Dear colleague,

The polarisability you measure can be divided among the atoms of a molecule in a way that lets charge flow between them. I shall derive the sum rule that this flow obeys, rebuild the molecular polarisability from the pieces, and show that the dispersion energy still begins at $R^{-6}$.

**Premises**

I use atomic units, $\hbar=e=4\pi\varepsilon_0=1$. The nuclei and the number of electrons $N$ are fixed. The Hamiltonian is real, with no magnetic field, and its ground state $|0\rangle$ is nondegenerate. The eigenstates can therefore be chosen real, and the excitation energies $\omega_n=E_n-E_0$ are positive. Sums over $n$ cover all excited states, including any continuum.

Choose sites $a$ at positions $\mathbf a$, and real weights $w_a(\mathbf r)$ that are independent of any applied field and satisfy $\sum_a w_a=1$ everywhere. With $\hat\rho$ the electronic charge-density operator, the site charges and dipoles are

$$\hat Q^a_q=\int w_a\,\hat\rho\,d^3r,\qquad \hat Q^a_x=\int w_a\,(r_x-a_x)\,\hat\rho\,d^3r .$$

Here $x$ and $y$ stand for any Cartesian components, and the indices $t,u$ below run over $q$ and the three components. Because the weights add to one and $r_x=a_x+(r_x-a_x)$, the total electronic charge and dipole are

$$\sum_a\hat Q^a_q=-N,\qquad \hat\mu_x=\sum_a\left(a_x\hat Q^a_q+\hat Q^a_x\right).\tag{1}$$

**Partitioning the response**

Apply a static potential $V$ and expand it in each region to first order about the site; for a uniform field this leaves no remainder. The perturbation is

$$\hat H'=\sum_{b,u}\hat Q^b_uV^b_u,\qquad V^b_q=V(\mathbf b),\qquad V^b_y=\partial_yV(\mathbf b).$$

To first order the ground state changes by $|\delta\rangle=-\sum_n|n\rangle\langle n|\hat H'|0\rangle/\omega_n$. A site moment then changes by $2\langle0|\hat Q^a_t|\delta\rangle$, that is,

$$\delta Q^a_t=-\sum_{b,u}\alpha^{ab}_{tu}(0)\,V^b_u,\tag{2}$$

where the distributed polarisabilities are

$$\alpha^{ab}_{tu}(i\xi)=2\sum_n\frac{\omega_n\,\langle0|\hat Q^a_t|n\rangle\langle n|\hat Q^b_u|0\rangle}{\omega_n^2+\xi^2}.\tag{3}$$

I have defined them at imaginary frequency $i\xi$ for use in the dispersion energy; $\xi=0$ is the static case. The matrix elements are real, so $\alpha^{ab}_{tu}=\alpha^{ba}_{ut}$.

**The charge-flow sum rule**

Set $u=q$ in (3) and sum over $b$. By (1) the last matrix element becomes $-N\langle n|0\rangle$, which vanishes by orthogonality. Together with the symmetry just found, this gives at every $\xi$

$$\sum_b\alpha^{ab}_{tq}=0,\qquad \sum_a\alpha^{ab}_{qu}=0.\tag{4}$$

Read with (2), the first equation tells you that a constant potential induces no moment on any site. The second says that the induced charges add to zero, whatever potential you apply.

**Recombination**

A uniform field $\mathbf F$ has $V=-\mathbf F\cdot\mathbf r$, so $V^b_q=-\sum_y b_yF_y$ and $V^b_y=-F_y$. Equation (2) becomes

$$\delta Q^a_t=\sum_{b,y}\left(\alpha^{ab}_{tq}\,b_y+\alpha^{ab}_{ty}\right)F_y .$$

Insert this in the dipole of (1) and compare with $\delta\mu_x=\sum_y\alpha_{xy}F_y$:

$$\alpha_{xy}=\sum_{ab}\left[a_x\,\alpha^{ab}_{qq}\,b_y+a_x\,\alpha^{ab}_{qy}+\alpha^{ab}_{xq}\,b_y+\alpha^{ab}_{xy}\right].\tag{5}$$

The right side is (3) with $\hat\mu_x$ and $\hat\mu_y$ in place of the site operators. Hence (5) holds at every $\xi$, and the total is independent of the weights and sites. A shift of the origin adds terms containing one of the sums (4), so each of the four contributions is separately independent of the origin.

The first contribution, the pure charge-flow part $\alpha^{\rm cf}_{xy}$, can be written with intersite vectors. Expand

$$\sum_{ab}\alpha^{ab}_{qq}(\mathbf a-\mathbf b)_x(\mathbf a-\mathbf b)_y=\sum_{ab}\alpha^{ab}_{qq}\left(a_xa_y+b_xb_y-a_xb_y-b_xa_y\right).$$

The term $a_xa_y$ vanishes on summing over $b$, and $b_xb_y$ on summing over $a$. The other two are equal, as you see by exchanging $a$ and $b$ and using $\alpha^{ab}_{qq}=\alpha^{ba}_{qq}$. Therefore

$$\alpha^{\rm cf}_{xy}=-\frac12\sum_{ab}\alpha^{ab}_{qq}\,(\mathbf a-\mathbf b)_x(\mathbf a-\mathbf b)_y.\tag{6}$$

Unlike the total, this part depends on the partition: if a single site covers the whole molecule, it is zero.

**Dispersion at long range**

Take molecule A with sites $a,a'$ and molecule B with sites $c,c'$, each measured from its own origin. The vector $\mathbf R=R\,\mathbf e$ runs from the origin of A to that of B, with $\mathbf e$ a unit vector. I assume that the molecules exchange no electrons and interact through their site charges and point dipoles:

$$\hat H_{AB}=\sum\hat Q^a_t\,T^{ac}_{tu}\,\hat Q^c_u,\qquad T^{ac}_{tu}=D_tD'_u\,\frac1{|\mathbf R+\mathbf s-\mathbf r|}\bigg|_{\mathbf r=\mathbf a,\ \mathbf s=\mathbf c}.$$

Here $D_q=D'_q=1$, $D_x=\partial/\partial r_x$ and $D'_y=\partial/\partial s_y$, and an unlabelled sum runs over all repeated site and moment indices. The dispersion energy is the part of the second-order energy in which both molecules are excited, so terms involving the nuclear charges do not enter it:

$$E_{\rm disp}=-\sum_{m,n}\frac{\langle00|\hat H_{AB}|mn\rangle^2}{\omega_m+\omega_n}.$$

The denominator factorises through an identity that follows from partial fractions,

$$\frac1{\omega_m+\omega_n}=\frac2\pi\int_0^\infty\frac{\omega_m\,\omega_n\,d\xi}{(\omega_m^2+\xi^2)(\omega_n^2+\xi^2)}.\tag{7}$$

Each sum over states is then half of a polarisability (3), which gives

$$E_{\rm disp}=-\frac1{2\pi}\int_0^\infty d\xi\,\sum T^{ac}_{tu}\,T^{a'c'}_{t'u'}\,\alpha^{aa'}_{tt'}(i\xi)\,\alpha^{cc'}_{uu'}(i\xi).\tag{8}$$

A term with four charge indices falls as $R^{-2}$, and each dipole index adds one power of $1/R$. Individual terms of orders $R^{-2}$ to $R^{-5}$ are thus present.

To collect them, expand both Coulomb kernels in Taylor series in $\mathbf r$ and $\mathbf s$. These converge when $R$ exceeds $\max|\mathbf a|+\max|\mathbf c|$. A monomial of degree $j_1$ in $\mathbf r$ and $j_2$ in $\mathbf s$ carries $R^{-1-j_1-j_2}$, so a product from the two kernels carries

$$R^{-2-j_1-j_2-j_3-j_4},$$

with one degree for each of the site indices $a,c,a',c'$.

Suppose $j_1=0$. The monomial is then constant in $\mathbf r$, the derivatives $D_x$ annihilate it, and the sum over $a$ and $t$ reduces to $\sum_a\alpha^{aa'}_{qt'}=0$. The same argument applies to each of the other three degrees. For the orders $R^{-2}$ to $R^{-5}$ the four degrees add to at most 3, so at least one is zero. **These four orders therefore cancel.**

At order $R^{-6}$ the surviving term has all four degrees equal to 1. The bilinear part of the kernel is $\sum_{xy}r_x\mathcal T_{xy}s_y$, with $\mathcal T_{xy}=(\delta_{xy}-3e_xe_y)/R^3$. Acting on $r_x$, the operators $D_t$ supply the weight $a_x$ for a site charge and the weight 1 for the $x$ component of a site dipole. These are the weights in (5), so the molecular tensors reassemble:

$$E_{\rm disp}=-\frac1{2\pi}\int_0^\infty\operatorname{tr}\left[\mathcal T\alpha^A(i\xi)\,\mathcal T\alpha^B(i\xi)\right]d\xi+O(R^{-7}).\tag{9}$$

Charge flow thus contributes to the $R^{-6}$ energy through its share (6) of each tensor.

**Illustration: Hückel benzene**

Take six independent $\pi$ electrons on a regular hexagon of side $d$, with one orthonormal orbital on each site $a=0,\dots,5$. The site energies are zero and the nearest-neighbour element is $\beta=-\gamma$, with $\gamma>0$. I assume the model values $d$ = 1.4 Å and $\gamma$ = 2.5 eV, so the numbers below belong to this model. The position operator is taken diagonal in the site orbitals. Then $\hat Q^a_q=-\hat n_a$, with $\hat n_a$ the site occupation, the site dipoles vanish, and (1) holds.

The orbitals have coefficients $e^{ika\pi/3}/\sqrt6$ and energies $-2\gamma\cos(k\pi/3)$, with $k=0,\pm1$ doubly occupied. I may use these complex orbitals because a sum over a degenerate level is independent of its basis. The singlet excitation $k\to l$ has transition charge $-(\sqrt2/6)\,e^{i(l-k)a\pi/3}$, where $\sqrt2$ comes from the two spins. There are nine such excitations:

| $k\to l$ | Energy | $l-k$ modulo 6 |
|---|---|---|
| $1\to2$, $-1\to-2$ | $2\gamma$ | $\pm1$ |
| $1\to-2$, $-1\to2$ | $2\gamma$ | $3$ |
| $0\to\pm2$, $\pm1\to3$ | $3\gamma$ | $\pm2$ |
| $0\to3$ | $4\gamma$ | $3$ |

With $g_\nu=\nu\gamma/(\nu^2\gamma^2+\xi^2)$ and $\theta=(a-b)\pi/3$, equation (3) gives

$$\alpha^{ab}_{qq}(i\xi)=\tfrac19\left[2g_2\cos\theta+4g_3\cos2\theta+(2g_2+g_4)\cos3\theta\right].\tag{10}$$

At $\xi=0$ the on-site, ortho, meta and para values are, in that order,

$$\alpha^{ab}_{qq}(0)=\frac{43,\ -17,\ 1,\ -11}{108\,\gamma}.$$

A potential $V^b_q$ shifts the site energy $\epsilon_b$ by $-V^b_q$, so these are the negatives of the atom–atom polarisabilities $\pi_{ab}=\partial\langle\hat n_a\rangle/\partial\epsilon_b$. Each atom has two ortho partners, two meta partners and one para partner, and $43-34+2-11=0$ confirms (4).

The sixfold axis makes the tensor isotropic in the plane, so $\alpha_\parallel$ is half the trace of (6); the perpendicular component is zero. The squared ortho, meta and para distances are $d^2$, $3d^2$ and $4d^2$, and hence

$$\alpha_\parallel(0)=-\frac64\,\frac{-34+6-44}{108}\,\frac{d^2}{\gamma}=\frac{d^2}{\gamma}.$$

The three kinds of pair supply the fractions $17/36$, $-1/12$ and $11/18$ of the total. Restoring the factor $e^2/4\pi\varepsilon_0$ gives a polarisability volume of 11.3 Å³. Equation (5) agrees: with $a_x=d\cos(a\pi/3)$ it picks out the $\cos\theta$ term of (10) and yields $\alpha_\parallel(i\xi)=2d^2g_2$.

Now stack two such rings on a common axis, atom above atom, a distance $R$ apart. Both in-plane components of $\mathcal T$ equal $R^{-3}$, so (9) and (7) give $E_{\rm disp}\to-C_6/R^6$ with

$$C_6=\frac1\pi\int_0^\infty(2d^2g_2)^2\,d\xi=\frac{d^4}{2\gamma}.$$

Restoring $(e^2/4\pi\varepsilon_0)^2$ gives $C_6$ = 159 eV Å⁶.

To evaluate (8) at finite $R$, note that the matrices $\alpha^{ab}_{qq}$ and $T^{ac}_{qq}$ depend on the difference of their indices modulo 6, so the waves $e^{ika\pi/3}$ diagonalise both. For $k=0,\pm1,\pm2,3$ the eigenvalues of (10) are $\lambda_k=0$, $\tfrac23g_2$, $\tfrac43g_3$ and $\tfrac23(2g_2+g_4)$. Let $v_0,v_1,v_2,v_3$ be the inverse distances $(R^2+\eta d^2)^{-1/2}$ for $\eta=0,1,3,4$. The eigenvalues of $T$ that meet a nonzero $\lambda_k$ are

$$\tau_{\pm1}=v_0+v_1-v_2-v_3,\quad \tau_{\pm2}=v_0-v_1-v_2+v_3,\quad \tau_3=v_0-2v_1+2v_2-v_3.$$

The integrand of (8) is $\sum_k\tau_k^2\lambda_k^2$, and integration with (7) gives

$$E_{\rm disp}=-\frac1\gamma\left[\frac{\tau_1^2}{18}+\frac{4\tau_2^2}{27}+\frac{43\tau_3^2}{216}\right].$$

At large $R$, $\tau_1\to3d^2/R^3$ while $\tau_2$ and $\tau_3$ fall faster, which reproduces $C_6$.

To show you the size of the cancellation, I also list the terms of (8) with $a'=a$ and $c'=c$:

$$E_{\rm diag}=-\frac{6\,(v_0^2+2v_1^2+2v_2^2+v_3^2)}{2\pi}\int_0^\infty\left(\frac{4g_2+4g_3+g_4}{9}\right)^2d\xi .$$

| $R$ (Å) | $-E_{\rm diag}$ (meV) | $-E_{\rm disp}$ (meV) | $-E_{\rm disp}R^6/C_6$ |
|---|---|---|---|
| 7 | 2740 | 1.08 | 0.800 |
| 14 | 722 | 0.0199 | 0.943 |
| 28 | 183 | 3.26 × 10⁻⁴ | 0.985 |
| 56 | 46.0 | 5.15 × 10⁻⁶ | 0.996 |

Between the last two rows the distance doubles. The diagonal terms drop by a factor of 3.99, approaching the $2^2$ of an $R^{-2}$ law. The full energy, in which the intersite polarisabilities cancel that tail as (4) requires, drops by a factor of 63.3, approaching the $2^6$ of an $R^{-6}$ law.

The attraction energy $-E$ of the two stacked rings is plotted against $R$ on logarithmic axes, for $d$ = 1.4 Å and $\gamma$ = 2.5 eV. You can see the diagonal terms tend to a slope of $-2$, while the full energy lies far below them and approaches the line $C_6/R^6$, of slope $-6$, from beneath. The widening gap between the diagonal terms and the full energy is what the intersite polarisabilities cancel.

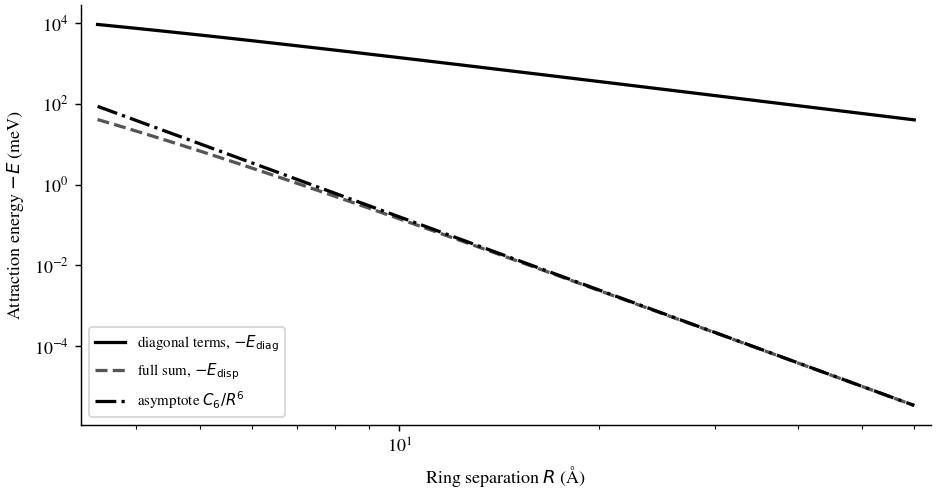

With best regards